Dear colleague,

A pyrometer reading of a bare silicon melt becomes a temperature once the emissivity is known. In the Drude model used here, two transport parameters fix that emissivity at a given wavelength: the steady conductivity $\sigma$ and the relaxation time $\tau$. The problems below derive it, take its long-wave limit and apply both to your instrument.

Conventions: fields vary as $e^{-i\omega t}$, with $\omega=2\pi c/\lambda$ and $\lambda$ the vacuum wavelength. The complex index is $\tilde n=n+ik$. The melt is a smooth, isotropic, nonmagnetic half-space under vacuum, and you look along its normal. Its electrons follow the Drude model, and polarisation of bound electrons is left out.

## Problem 1: from collisions to the complex index

Electrons of density $N_e$, charge $-e$ and mass $m$ obey $m\dot v=-mv/\tau-eE$. Find $\tilde n^2$.

**Solution.** For $E\propto e^{-i\omega t}$ the steady response satisfies $-i\omega m v=-mv/\tau-eE$, so

$$v=-\frac{e\tau}{m}\,\frac{E}{1-i\omega\tau}.$$

The current density $J=-N_e e v$ then gives

$$J=\sigma(\omega)E,\qquad \sigma(\omega)=\frac{\sigma}{1-i\omega\tau},\qquad \sigma=\frac{N_e e^2\tau}{m}.$$

In the Ampère–Maxwell law the conduction and displacement currents add:

$$\sigma(\omega)E-i\omega\varepsilon_0E=-i\omega\varepsilon_0\left[1+\frac{i\sigma(\omega)}{\varepsilon_0\omega}\right]E .$$

The bracket is the relative permittivity $\varepsilon$. In a nonmagnetic medium it equals $\tilde n^2$, hence

$$\tilde n^2=1+\frac{i\sigma}{\varepsilon_0\omega(1-i\omega\tau)} .$$

## Problem 2: from the index to the emissivity

Find the normal emissivity $\epsilon_n$ of the melt in local thermal equilibrium.

**Solution.** Let a wave of amplitude 1 arrive from the vacuum, with reflected amplitude $r$ and transmitted amplitude $t$. A forward wave has $H=E/(\mu_0c)$ in vacuum and $H=\tilde nE/(\mu_0c)$ in the melt; the reflected wave has the opposite sign of $H$. Continuity of the tangential $E$ and $H$ requires

$$1+r=t,\qquad 1-r=\tilde n t,$$

and therefore

$$r=\frac{1-\tilde n}{1+\tilde n},\qquad |r|^2=\frac{(n-1)^2+k^2}{(n+1)^2+k^2}.$$

The wave inside decays because $k>0$, and a half-space has no far side, so all power that is not reflected is absorbed. Kirchhoff's law equates emissivity and absorptivity for the same direction, wavelength and polarisation. At normal incidence on an isotropic melt both polarisations give the same value:

$$\epsilon_n=1-|r|^2=\frac{4n}{(n+1)^2+k^2}.$$

## Problem 3: explicit optical constants

Write $S=\sigma/(\varepsilon_0\omega)$ and $x=\omega\tau$. Express $n$ and $k$ through $S$ and $x$.

**Solution.** Multiplying numerator and denominator by $1+ix$ separates $\varepsilon=\varepsilon_1+i\varepsilon_2$:

$$\varepsilon_1=1-\frac{Sx}{1+x^2},\qquad \varepsilon_2=\frac{S}{1+x^2}.$$

From $\tilde n^2=\varepsilon$ follow $n^2-k^2=\varepsilon_1$, $2nk=\varepsilon_2$ and $n^2+k^2=|\varepsilon|$. Since $\varepsilon_2>0$, $n$ and $k$ have the same sign, and decay into the melt makes both positive:

$$n=\sqrt{\frac{|\varepsilon|+\varepsilon_1}{2}},\qquad k=\sqrt{\frac{|\varepsilon|-\varepsilon_1}{2}},\qquad |\varepsilon|=\sqrt{\varepsilon_1^2+\varepsilon_2^2}.$$

## Problem 4: the long-wave limit

Find the leading form of $\epsilon_n$ when $x\to0$ and $S\to\infty$.

**Solution.** Divide the index by $\sqrt S$:

$$\frac{\tilde n}{\sqrt S}=\sqrt{\frac{i}{1-ix}+\frac1S}\;\longrightarrow\;\sqrt i=\frac{1+i}{\sqrt2}.$$

Thus $n/\sqrt S$ and $k/\sqrt S$ both tend to $1/\sqrt2$. The emissivity obeys

$$\sqrt S\,\epsilon_n=\frac{4\,n/\sqrt S}{\left(n/\sqrt S+1/\sqrt S\right)^2+\left(k/\sqrt S\right)^2}\;\longrightarrow\;\frac{4/\sqrt2}{1/2+1/2}=\sqrt8 ,$$

so that

$$\epsilon_n\simeq\epsilon_L=\sqrt{\frac{8\varepsilon_0\omega}{\sigma}}=\sqrt{\frac{16\pi\varepsilon_0c}{\sigma\lambda}}.$$

With $\sigma$ and $\tau$ fixed, $\omega\to0$ meets both conditions. The relaxation time has dropped out.

## Problem 5: the first correction

From which side does $\epsilon_n$ approach $\epsilon_L$?

**Solution.** Keep first order in $x$ and in $S^{-1/2}$. The vacuum term 1 in $\varepsilon$ changes $\tilde n$ by a relative amount of order $1/S$ and drops out. Then

$$\tilde n\simeq\sqrt{\frac S2}\,(1+i)\left(1+\frac{ix}{2}\right),\qquad n\simeq\sqrt{\frac S2}\left(1-\frac x2\right),\qquad n^2+k^2\simeq S .$$

The denominator of $\epsilon_n$ is $n^2+k^2+2n+1\simeq S\left(1+\sqrt{2/S}\right)$. Hence

$$\frac{\epsilon_n}{\epsilon_L}\simeq1-\frac{\omega\tau}{2}-\sqrt{\frac{2\varepsilon_0\omega}{\sigma}} .$$

Both corrections are negative: close to the limit, $\epsilon_L$ overestimates the emissivity. One comes from electron inertia, the other from the term $2n$ in the denominator.

## Problem 6: the melt at your wavelength

Represent molten silicon by a model melt with assumed $\sigma$ = 1.3 × 10⁶ S/m and assumed $\tau$ = 2 × 10⁻¹⁶ s, both independent of wavelength. Find its emissivity at 0.65 µm, and compare the full formula with its limit there and at two longer wavelengths.

**Solution.** At the pyrometer wavelength $\omega$ = 2.90 × 10¹⁵ s⁻¹, which gives $S$ = 50.7 and $x$ = 0.580. Problem 3 yields $n$ = 3.34 and $k$ = 5.67, and Problem 2 then gives $\epsilon_n$ = 0.262. The same steps at the longer wavelengths complete the table.

| $\lambda$ (µm) | $\omega\tau$ | $\epsilon_n$, full | $\epsilon_L$, limit | $\epsilon_L/\epsilon_n$ |
|---|---|---|---|---|
| 0.65 | 0.580 | 0.262 | 0.397 | 1.52 |
| 10 | 0.0377 | 0.0947 | 0.101 | 1.07 |
| 100 | 0.00377 | 0.0315 | 0.0320 | 1.02 |

The ratio in the last column falls towards 1 as the wavelength grows. At the pyrometer wavelength $\omega\tau$ exceeds 1/2, so the condition $\omega\tau\ll1$ is not met, and the full formula is the one to use.

How does the gap between the long-wave limit and the full emissivity change with wavelength? The plot shows $\epsilon_L$ and $\epsilon_n$ of the model melt against $\lambda$, with $\sigma$ = 1.3 × 10⁶ S/m and $\tau$ = 2 × 10⁻¹⁶ s held fixed. The limit lies above the full formula over the whole range; the two curves are clearly apart at the marked pyrometer wavelength and draw together towards long waves.

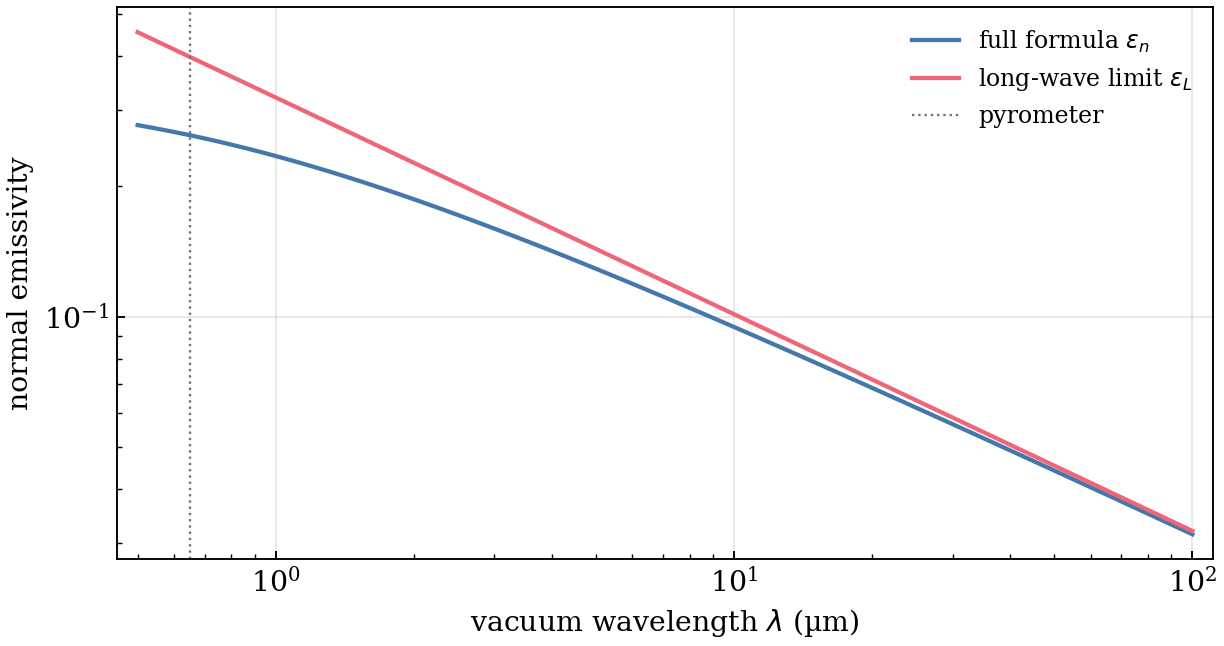

## Problem 7: from the reading to the temperature

Suppose the pyrometer shows a brightness temperature $T_b$ = 1550 K: a black body at $T_b$ would have the observed spectral radiance at 0.65 µm. No light from the surroundings is reflected into the instrument, and the path does not absorb. Find the temperature $T$ of the model melt, and the error made by using $\epsilon_L$.

**Solution.** Let $\Theta=hc/(\lambda k_B)$. Planck's law equates the two radiances:

$$\frac{\epsilon_n}{e^{\Theta/T}-1}=\frac{1}{e^{\Theta/T_b}-1}.$$

Solving for $T$,

$$T=\frac{\Theta}{\ln\left[1+\epsilon_n\left(e^{\Theta/T_b}-1\right)\right]} .$$

Here $\Theta$ = 2.21 × 10⁴ K. With the full emissivity the model melt is at $T$ = 1710 K. Putting $\epsilon_L$ in place of $\epsilon_n$ gives 1657 K.

The expression for $T$ decreases with emissivity, so the overestimate $\epsilon_L$ makes the inferred temperature too low, by 53 K in this model. For your pyrometer, enter $\epsilon_n$ = 0.262 if you adopt these values of $\sigma$ and $\tau$; with other values, repeat Problems 3 and 2 before converting the reading.